# Growth-rate error and the fourth root of thickness noise

A film grows cycle by cycle, and its thickness is read after each cycle with independent noise of variance $R$. The growth per cycle performs a random walk whose steps have variance $q$. How well can the present growth be known? The figure shows the error of the optimal steady (Kalman) filter for this model, and one point from simulated runs of a growing film.

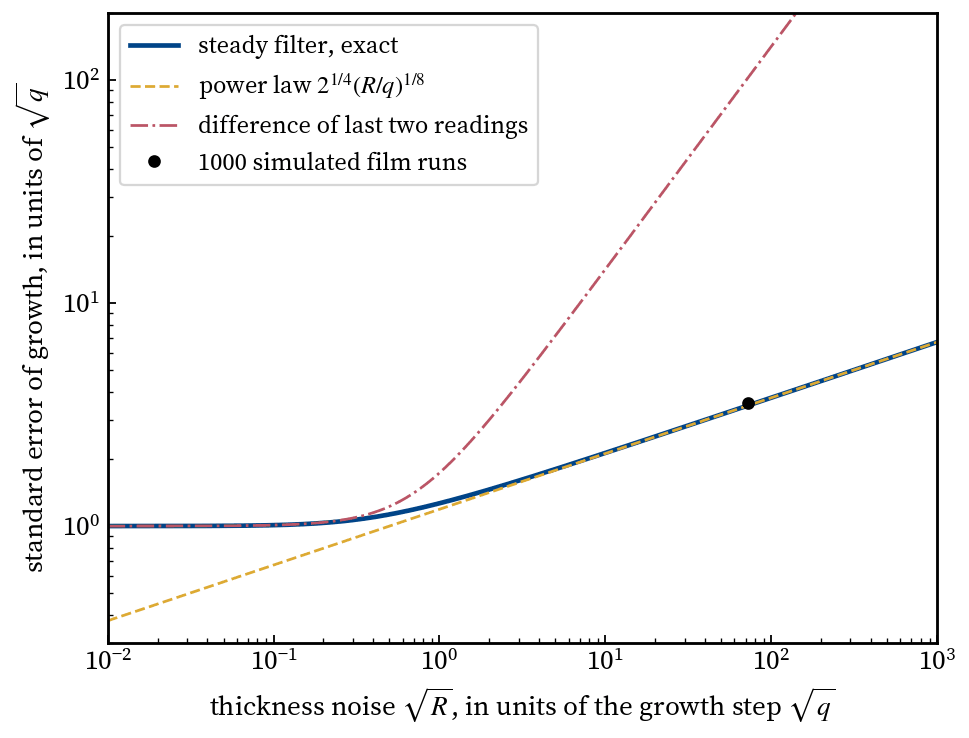

**Derivation.** Fit a straight line to the last $n\gg1$ readings and take its slope as the growth. Reading noise contributes a variance $12R/n^3$.

The fit also averages over old growth. With $u$ running from 0 (oldest) to 1 (newest), it weights past growth by $6u(1-u)$. A random step at $u$ is missed by the share of weight lying before it, $3u^2-2u^3$. The steps are independent, so their squares add:

$$
\sigma_g^2=\frac{12R}{n^3}+qn\int_0^1(3u^2-2u^3)^2\,du=\frac{12R}{n^3}+\frac{13}{35}\,qn .
$$

The minimum lies at $n\simeq3.14\,(R/q)^{1/4}$, where

$$
\frac{\sigma_g}{\sqrt q}\simeq1.25\left(\frac{\sqrt R}{\sqrt q}\right)^{1/4}.
$$

The optimal filter must share this exponent: with time measured in units of $(R/q)^{1/4}$ cycles, the long-memory problem has no parameter left. Only the prefactor can improve.

**Test.** Read the blue curve at 10 and at 1000 on the horizontal axis. The ratio of the heights should be $100^{1/4}\simeq3.2$. The dashed line has prefactor $2^{1/4}\simeq1.19$, so the best plain line fit is only about 5% worse than the optimum. Most of the gain over the dash-dotted curve comes from choosing the right memory length, not from the filter's finer weighting.

Towards the left, blue leaves the dashed line as the memory shrinks to a few cycles and $n\gg1$ fails. It levels off at one growth step: even perfect readings cannot reveal the step that the next cycle's growth has just taken.

**A new case.** Let $\sqrt R=0.02$ nm and $\sqrt q=0.001$ nm/cycle. Read the blue height at 20 and multiply by $\sqrt q$ to get the error. Now ask for a third of it.

In absolute units the law reads

$$
\sigma_g\propto(\sqrt R)^{1/4}(\sqrt q)^{3/4}.
$$

Through the optics alone, it demands $3^4=81$ times less noise, which means moving to 0.25 on the horizontal axis. Compare the two curves there: the dashed line meets the target, but blue is already close to its floor, and the floor itself lies above the target. No ellipsometer will do.

Through steadier growth, $\sqrt q$ must fall by $3^{4/3}\simeq4.3$. That moves the case right, to about 87, where blue and dashed coincide and the law can be trusted. The target is reached by steadying the reactor, with the ellipsometer left as it is.